Appendix: Cubic response of a half-filled chain at the wave vector 2kF

1. Question

Independent electrons occupy a one-dimensional tight-binding chain with one orbital per site, two spin states and band energy ε(k) = −2t cos k, with k in units of the inverse lattice spacing. The band is half filled, so 2kF = π. A staggered site potential Δ(−1)ⁿ has exactly this wave vector and changes the free energy per site by AΔ² in second order. One condition of the chain is now changed: the site energy, the hopping, the smearing or the filling. In which direction does A move, and how far?

The model has an assumed hopping t = 1 eV and an assumed Fermi–Dirac smearing τ = kB·T = 0.05 eV. Potentials are total potentials; no self-consistent field is added.

2. The cubic term

Let f(x) = 1/(exp[(x − μ)/τ] + 1), and let H = H₀ + λV have a bounded spectrum. The grand potential Ω = −τ Tr ln(1 + exp[−(H − μ)/τ]) obeys dΩ/dλ = Tr[f(H)V]. Write f(H) as a contour integral of f(z)(z − H)⁻¹ around the spectrum, inside the strip |Im z| < πτ where f is analytic. The second-order part of the resolvent then gives

[f(H)]ᵢₖ at order λ² = Σⱼ f[εᵢ,εⱼ,εₖ] Vᵢⱼ Vⱼₖ.

The divided differences are f[a,b] = (f(a) − f(b))/(a − b) and f[a,b,c] = (f[a,b] − f[b,c])/(a − c), continued to equal arguments by f[a,a] = f′(a) and f[a,a,a] = f″(a)/2. Integration over λ supplies the factor 1/3:

Ω₃ = (1/3) Σᵢⱼₖ f[εᵢ,εⱼ,εₖ] Vᵢⱼ Vⱼₖ Vₖᵢ.

At fixed electron number N the free energy is F = Ω + μN, stationary in μ. The first-order shift of μ is

δE_F = Σᵢ f′(εᵢ)Vᵢᵢ / Σᵢ f′(εᵢ).

Set W = V − δE_F. The second-order shift μ₂ enters F₃ through −μ₂ Σᵢ f′(εᵢ)Wᵢᵢ, which is zero by the choice of δE_F. The third-order shift multiplies N − Tr f(H₀) = 0. Hence F₃ is the expression for Ω₃ with V replaced by W.

3. Reduction to pairs of states

The staggered potential couples k to k + π with matrix element Δ. Their energies are E and −E, where E = 2t sin p and 0 < p < π/2 after use of symmetry. A change of condition with the period of the lattice adds diagonal elements v₁ at E and v₂ at −E. Counting the index orders gives for each pair

second order: Δ²g, with g = f[E,−E],
mixed third order: Δ²(v₁ f[E,E,−E] + v₂ f[E,−E,−E]).

At fixed N, v₁ and v₂ are each reduced by δE_F. The staggered potential has no diagonal element and shifts μ only from second order on. The sum over pairs and spins, per site, is (2/π)∫dp from 0 to π/2. Therefore A = (2/π)∫g dp, where

g = −sinh(E/τ) / {2E[cosh(E/τ) + cosh(μ/τ)]}.

Thus A is negative: the staggered potential lowers the free energy. At half filling μ = 0 and A = −0.717 eV⁻¹. A positive change of A means a weaker lowering.

4. Predictions by reasoning

(a) Site energy or second-neighbour hopping. A common site energy u gives δE_F = u, so W = 0 and A stays fixed at fixed N. A small second-neighbour hopping gives v₁ = v₂, since cos 2k is the same at k and k + π. Equal shifts enter with the factor

f[E,E,−E] + f[E,−E,−E] = −sinh(E/τ) sinh(μ/τ) / {2Eτ[cosh(E/τ) + cosh(μ/τ)]²}.

At μ = 0 this vanishes for every pair. The first-order effect on A is zero in both cases.

(b) Hopping raised by the fraction η. Now v₁ = ηE and v₂ = −ηE. The two contributions to δE_F cancel at half filling, and the mixed term becomes

ηΔ²{[f′(E) + f′(−E)]/2 − g}.

With x = E/(2τ) the brace equals (tanh x/x − sech²x)/(4τ). It is positive because sinh x cosh x > x for x > 0. A wider band separates the coupled states, so A rises towards zero. Let D = −(2/π)∫[f′(E) + f′(−E)]dp be the thermally averaged density of states per site. Then

δA = η(|A| − D/2).

(c) Smearing raised by the fraction η. At μ = 0, multiplying t and τ by a common factor divides A by that factor. The first-order effects of hopping and smearing therefore add up to η|A|, which leaves

δA = ηD/2.

This is positive as well: smearing reduces the occupation difference between the coupled states.

(d) Filling raised. Let C(μ) be (2/π)∫dp of the factor in (a). Since f depends on x − μ, dA/dμ = −C. For μ > 0 the factor is negative, so A rises. The rise starts at second order in μ, because C(0) = 0:

A(μ) − A(0) = −∫C(μ′)dμ′, taken from 0 to μ.

(e) Hopping raised after the filling. For μ > 0 the Fermi-surface average of the perturbation is positive. Write it as δE_F = ηe₀. Then

δA at fixed N = η(|A| − D/2 − e₀C),

with A, D and C taken at the new μ. As C < 0, holding N fixed gives a larger δA than holding μ fixed.

5. Predictions by calculation

Take η = 0.01. For (d) and (e) the chemical potential is moved to an assumed μ = 0.1 eV. This adds 0.0319 electrons per site and puts the zero-temperature 2kF above the wave vector π by 0.100 inverse lattice spacings.

For (b), (c) and (e) the recalculated value is half the difference of A between chains with the parameter raised and lowered by the fraction η. In (e) μ follows as μ ± ηe₀, which keeps N fixed to first order. For (d) it is the difference of A at the two chemical potentials. All values are in eV⁻¹.

(a) Site energy or second-neighbour hopping
    predicted, first order: 0

(b) Hopping, half filling
    predicted: 0.00558
    recalculated: 0.00558

(c) Smearing, half filling
    predicted: 0.00159
    recalculated: 0.00159

(d) Filling
    predicted: 0.0984
    recalculated: 0.0984

(e) Hopping, raised filling, fixed N
    predicted: 0.00603
    recalculated: 0.00603

With μ held fixed instead, case (e) gives 0.00459 eV⁻¹. The difference comes from the Fermi-level shift δE_F = 1.00 meV.

At half filling the same fractional increase acts more strongly through the hopping than through the smearing. The ratio of the two effects is (|A| − D/2)/(D/2) = 3.50. Both weaken the response at 2kF, whereas a common site energy leaves it unchanged at fixed electron number.

Hopping against smearing: the figure compares the predicted changes of A when one or the other is raised by the fraction η = 0.01, as functions of the initial smearing τ, at half filling and with t = 1 eV. The effect of the hopping is the larger one at small τ, but it falls as τ grows, and the curves cross. Beyond the crossing the same fractional increase acts more strongly through the smearing.

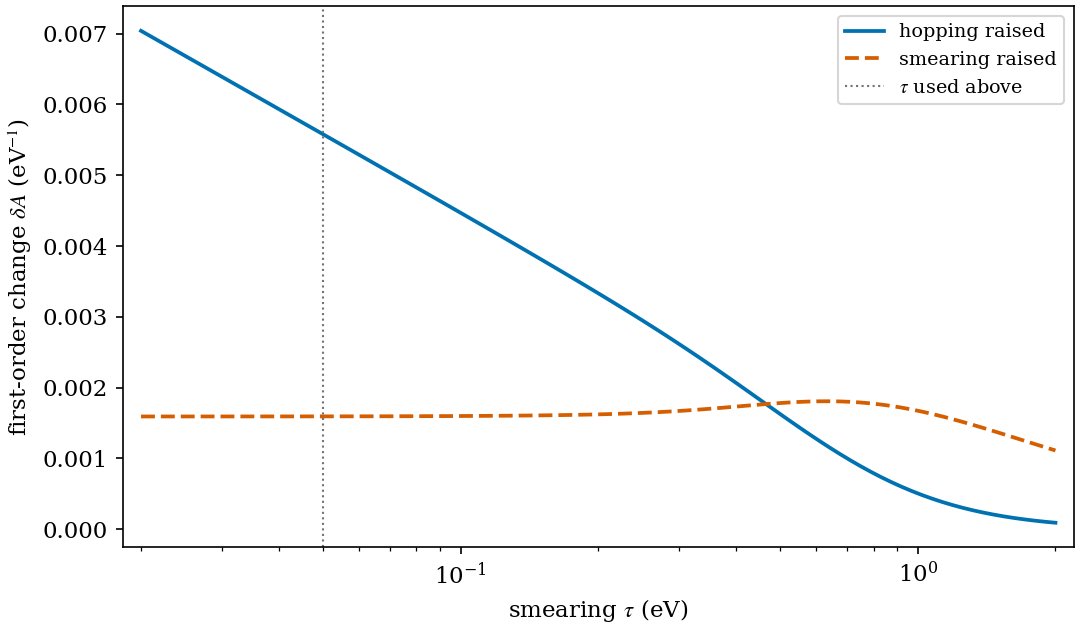

